Dear colleague,

The bound levels of the hydrogen atom you drive with microwaves can be found without solving a radial equation. A quadratic map from four dimensions to three turns the Coulomb problem into an isotropic harmonic oscillator. The oscillator then gives the energies, their degeneracy and a mean inverse radius. I write out every step, and at the end I put in your level, $n$ = 60.

## Premises and units

Take a nonrelativistic electron, spin left out, and a point nucleus of charge $Ze$, with no external field. After the centre-of-mass motion is separated, the relative motion has the reduced mass $\mu$. I measure length in $a_\mu=4\pi\varepsilon_0\hbar^2/(\mu e^2)$ and energy in $E_\mu=\hbar^2/(\mu a_\mu^2)$. The equation for the relative motion is then

$$-\tfrac12\Delta_3\psi-\frac Zr\,\psi=E\psi ,\qquad r>0. \tag{1}$$

By a bound state I mean a nonzero solution with $E<0$ that is square integrable over space and bounded near $r=0$.

## The map and its fibres

Let $u=(u_1,u_2,u_3,u_4)$ be a point of $\mathbb R^4$, with $u^2=u_1^2+u_2^2+u_3^2+u_4^2$ and $|u|=\sqrt{u^2}$. Define

$$x_1=2(u_1u_3+u_2u_4),\quad x_2=2(u_1u_4-u_2u_3),\quad x_3=u_1^2+u_2^2-u_3^2-u_4^2. \tag{2}$$

With $\zeta_1=u_1+iu_2$ and $\zeta_2=u_3+iu_4$ this reads $x_1+ix_2=2\zeta_1^*\zeta_2$ and $x_3=|\zeta_1|^2-|\zeta_2|^2$. Therefore

$$r^2=4|\zeta_1|^2|\zeta_2|^2+\left(|\zeta_1|^2-|\zeta_2|^2\right)^2=\left(|\zeta_1|^2+|\zeta_2|^2\right)^2,\qquad r=u^2. \tag{3}$$

Which points $u$ share one image? The position fixes the moduli through $|\zeta_1|^2=(r+x_3)/2$ and $|\zeta_2|^2=(r-x_3)/2$. If both moduli are nonzero, it also fixes the relative phase of $\zeta_1$ and $\zeta_2$. What remains free is a common phase,

$$(\zeta_1,\zeta_2)\to(e^{i\alpha}\zeta_1,e^{i\alpha}\zeta_2). \tag{4}$$

If one modulus vanishes, the phase of the other number is free, which is again (4). Every position has such a preimage, because moduli and relative phase can be chosen as required. So for $r>0$ the preimage of a point is a circle of radius $|u|$, the fibre, and functions of position correspond one to one to functions of $u$ that do not depend on the fibre angle $\alpha$.

## The Laplacian

The gradients of the three functions in (2) are

$$\begin{aligned}\nabla x_1&=2(u_3,u_4,u_1,u_2),\\ \nabla x_2&=2(u_4,-u_3,-u_2,u_1),\\ \nabla x_3&=2(u_1,u_2,-u_3,-u_4).\end{aligned}$$

Multiplying them out gives

$$\nabla x_i\cdot\nabla x_j=4u^2\delta_{ij},\qquad \Delta_4x_i=0. \tag{5}$$

The second relation holds because $x_1$ and $x_2$ contain no squares, while the second derivatives of $x_3$ add up to $2+2-2-2=0$.

Now let $\varphi(u)=\psi(x(u))$. The chain rule gives

$$\Delta_4\varphi=\sum_{ij}(\nabla x_i\cdot\nabla x_j)\frac{\partial^2\psi}{\partial x_i\partial x_j}+\sum_i(\Delta_4x_i)\frac{\partial\psi}{\partial x_i}=4u^2\,\Delta_3\psi. \tag{6}$$

Hence $\Delta_3=\Delta_4/(4u^2)$ on functions independent of the fibre angle, for $u\neq0$.

## The oscillator equation

Insert (3) and (6) into (1) and multiply by $4u^2$. The Coulomb term becomes the constant $-4Z$, and the energy term becomes quadratic in $u$:

$$A\varphi\equiv\left(-\tfrac12\Delta_4+\tfrac12\omega^2u^2\right)\varphi=4Z\varphi,\qquad \omega=\sqrt{-8E}. \tag{7}$$

The roles have changed. The nuclear charge now supplies the eigenvalue, and the unknown energy sits in the oscillator constant $\omega$. The fibre condition accompanies (7):

$$K\varphi=0,\qquad K=-i\left(u_1\partial_2-u_2\partial_1+u_3\partial_4-u_4\partial_3\right), \tag{8}$$

since $iK$ is the derivative along $\alpha$ in (4).

## Why bound states match bound states

To compare norms we need the volume element. By (5), the matrix of scalar products of the three gradients has determinant $(4u^2)^3$, whose square root is $8|u|^3$. The fibre has length $2\pi|u|$. The coarea formula, which integrates first along each fibre and then over the positions, gives for a nonnegative function $g$

$$\int g(x(u))\,d^4u=\int g(x)\,\frac{2\pi|u|}{8|u|^3}\,d^3x=\frac\pi4\int\frac{g(x)}{r}\,d^3x. \tag{9}$$

*From the atom to the oscillator.* Let $\psi$ be a bound state. Then $\int|\psi|^2r^{-1}d^3x$ is finite: near the nucleus $\psi$ is bounded and $1/r$ is integrable, and outside a small ball $1/r$ is bounded. By (9), $\varphi$ is square integrable in four dimensions.

Equation (7) has so far been obtained for $u\ne0$, so the origin needs a check. Take a smooth test function $\eta$ of compact support, and a smooth cutoff $\chi_\epsilon(u)=\chi(u/\epsilon)$ that is 0 for $|u|<\epsilon$ and 1 for $|u|>2\epsilon$. Integration by parts away from the origin gives $\int\varphi\,(A-4Z)(\chi_\epsilon\eta)\,d^4u=0$, where

$$(A-4Z)(\chi_\epsilon\eta)=\chi_\epsilon(A-4Z)\eta-\nabla\chi_\epsilon\cdot\nabla\eta-\tfrac12\eta\,\Delta_4\chi_\epsilon .$$

The last two terms are at most of order $\epsilon^{-2}$ and live in a volume of order $\epsilon^4$. As $\varphi$ is bounded there, their contribution vanishes for $\epsilon\to0$. So (7) holds on all of $\mathbb R^4$ in the weak sense. The operator $A$ is essentially self-adjoint on smooth functions of compact support, so a square-integrable weak solution is an eigenfunction of the oscillator.

*From the oscillator to the atom.* Let $\varphi$ be an oscillator eigenfunction that obeys (7) and (8). It is a polynomial times $e^{-\omega u^2/2}$. By (8) it defines a function $\psi$ of position. This function is smooth for $r>0$, because the three gradients are linearly independent there and the implicit function theorem supplies a smooth local choice of $u(x)$. Reading (6) backwards yields (1). Moreover $\psi$ is bounded, and (9) with $g=r|\psi|^2$ gives

$$\int|\psi|^2d^3x=\frac4\pi\int u^2|\varphi|^2d^4u<\infty .$$

The bound states of (1) are therefore in one-to-one correspondence with the oscillator eigenfunctions that obey (7) and (8).

## Energies and number of states

Introduce for each of the four directions the ladder operator

$$a_j=\sqrt{\frac\omega2}\,u_j+\frac1{\sqrt{2\omega}}\,\partial_j,\qquad [a_j,a_k^\dagger]=\delta_{jk}.$$

Then $A=\omega\left(\sum_ja_j^\dagger a_j+2\right)$, where each direction contributes $\tfrac12$ to the constant. The eigenvalues are $\omega(N+2)$ with $N=0,1,2,\dots$, and (7) demands

$$\omega(N+2)=4Z. \tag{10}$$

To impose (8), solve the definition for $u_j=(a_j+a_j^\dagger)/\sqrt{2\omega}$ and $\partial_j=\sqrt{\omega/2}\,(a_j-a_j^\dagger)$. The terms with two lowering or two raising operators cancel, and

$$K=-i\left(a_1^\dagger a_2-a_2^\dagger a_1+a_3^\dagger a_4-a_4^\dagger a_3\right). \tag{11}$$

In each plane pass to circular quanta,

$$a_\pm=\frac{a_1\mp ia_2}{\sqrt2},\qquad b_\pm=\frac{a_3\mp ia_4}{\sqrt2}.$$

This is a unitary change of the four lowering operators, so the commutation relations keep their form and the new number states form a complete basis. Call the occupation numbers $p_\pm$ for $a_\pm$ and $q_\pm$ for $b_\pm$. Substitution into (11) gives

$$N=p_++q_++p_-+q_-,\qquad K=(p_++q_+)-(p_-+q_-). \tag{12}$$

The condition $K=0$ requires $p_++q_+=p_-+q_-=k$ with an integer $k\ge0$. Thus $N=2k$ is even. Writing $n=k+1$, we have

$$N=2n-2,\qquad n=1,2,3,\dots \tag{13}$$

Equation (10) becomes $2n\omega=4Z$, and $E=-\omega^2/8$ follows from (7):

$$\omega_n=\frac{2Z}{n},\qquad E_n=-\frac{Z^2}{2n^2}. \tag{14}$$

The number of states is read off in the same way. The sum $p_++q_+=n-1$ can be realised in $n$ ways, and so can $p_-+q_-=n-1$. The two choices are independent, which leaves

$$n\times n=n^2 \tag{15}$$

spatial states at the energy $E_n$.

Each oscillator eigenvalue crosses the fixed value $4Z$ at a single energy, and the crossing moves towards $E=0$ as $N$ grows. Plotted is $\omega(N+2)$ with $\omega=\sqrt{-8E}$ against $E$, for $Z=1$ and the three lowest $N$ that the fibre condition allows. The crossings are the atomic levels $E_1=-\tfrac12$, $E_2=-\tfrac18$ and $E_3=-\tfrac1{18}$ of (14).

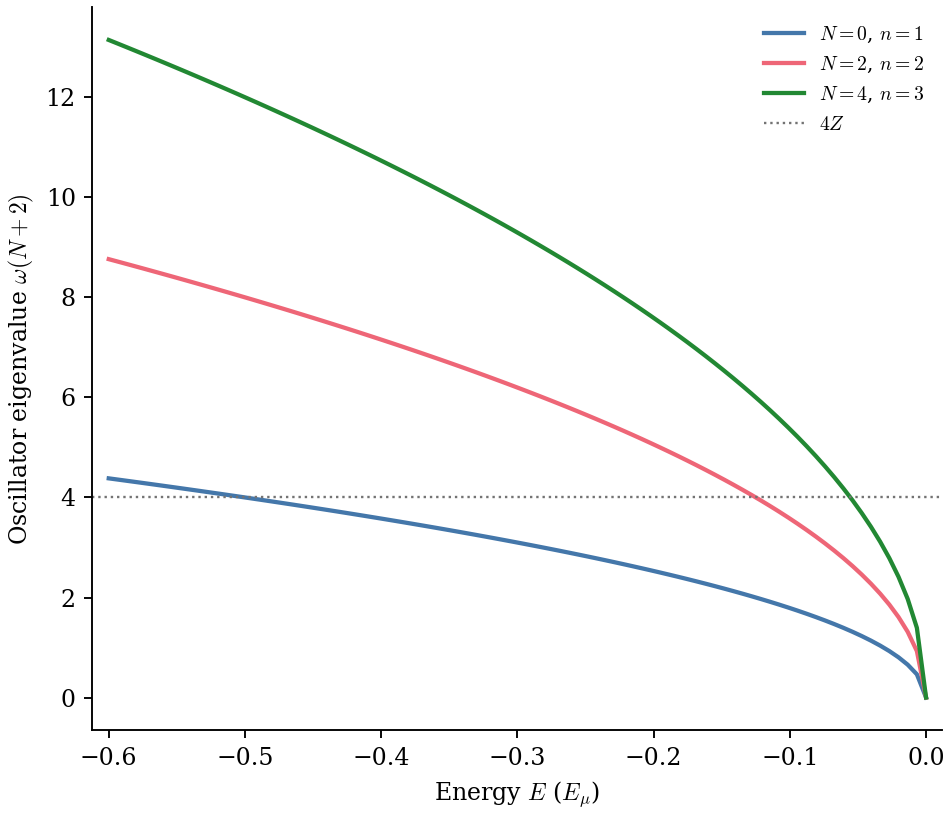

The product form of (15) displays the hidden symmetry. With the three Pauli matrices $\boldsymbol\sigma$, define

$$\mathbf S=\tfrac12\,(a_+^\dagger,b_+^\dagger)\,\boldsymbol\sigma\begin{pmatrix}a_+\\b_+\end{pmatrix},\qquad \mathbf T=\tfrac12\,(a_-^\dagger,b_-^\dagger)\,\boldsymbol\sigma\begin{pmatrix}a_-\\b_-\end{pmatrix}.$$

Each obeys the commutation relations of an angular momentum, and the two commute with each other because they act on different quanta. Both conserve $p_++q_+$ and $p_-+q_-$, so they act within one atomic level. There each has the spin $(n-1)/2$ and hence $n$ states. The level is the product of two spin multiplets, and the symmetry algebra is $su(2)\oplus su(2)$, which is $so(4)$.

## A mean inverse radius

The map also gives the mean of $1/r$. In an oscillator eigenstate the virial theorem makes the mean potential energy half of the eigenvalue. Hence $\tfrac12\omega^2\langle u^2\rangle_4=\tfrac12\omega(N+2)$, where the subscript 4 marks a mean taken with $|\varphi|^2d^4u$. With (13) and (14),

$$\langle u^2\rangle_4=\frac{N+2}{\omega_n}=\frac{n^2}{Z}.$$

On the other side, (9) turns the same mean into a ratio of integrals over ordinary space:

$$\langle u^2\rangle_4=\frac{\int|\psi|^2d^3x}{\int|\psi|^2r^{-1}d^3x}=\frac1{\langle1/r\rangle},\qquad\text{so}\qquad \left\langle\frac1r\right\rangle=\frac Z{n^2}. \tag{16}$$

This holds for every state of the level, since the virial argument used $N$ and no other label.

## Your atom at the chosen level

Set $Z=1$ and $n$ = 60, and form $\mu$ from the electron and proton masses. By (13) the matching oscillator level has $N$ = 118 quanta. Four directions can share these quanta in $\binom{N+3}{3}$ ways, which is 287980 states. The fibre condition keeps $n^2$ = 3600 of them.

With units restored, (14) reads $E_n=-E_\mu/(2n^2)$, and the level lies at −3.78 meV relative to the ionisation threshold. The length $1/\langle1/r\rangle=n^2a_\mu$ from (16) is 191 nm.

For the microwave field, the frequencies of interest are energy differences divided by $h$:

$$\nu_{n\to n+1}=\frac{E_\mu}{2h}\left[\frac1{n^2}-\frac1{(n+1)^2}\right],\qquad \nu_{n-1\to n}=\frac{E_\mu}{2h}\left[\frac1{(n-1)^2}-\frac1{n^2}\right].$$

| Field-free transition | Frequency (GHz) |
|---|---|
| 60 → 61 | 29.70 |
| 59 → 60 | 31.22 |

Suppose your generator is set to 30 GHz. The drive then lies between these two lines, 300 MHz above the first and 1220 MHz below the second.

The constant $\omega_n$ is not one of these frequencies. In restored units it is the inverse length $2/(na_\mu)$, here 0.0333$/a_\mu$, and it changes with $n$. A microwave transition between neighbouring levels therefore connects states that belong to two oscillators with different $\omega$, and its photon energy follows from the difference of the values $-\omega_n^2/8$, in units of $E_\mu$.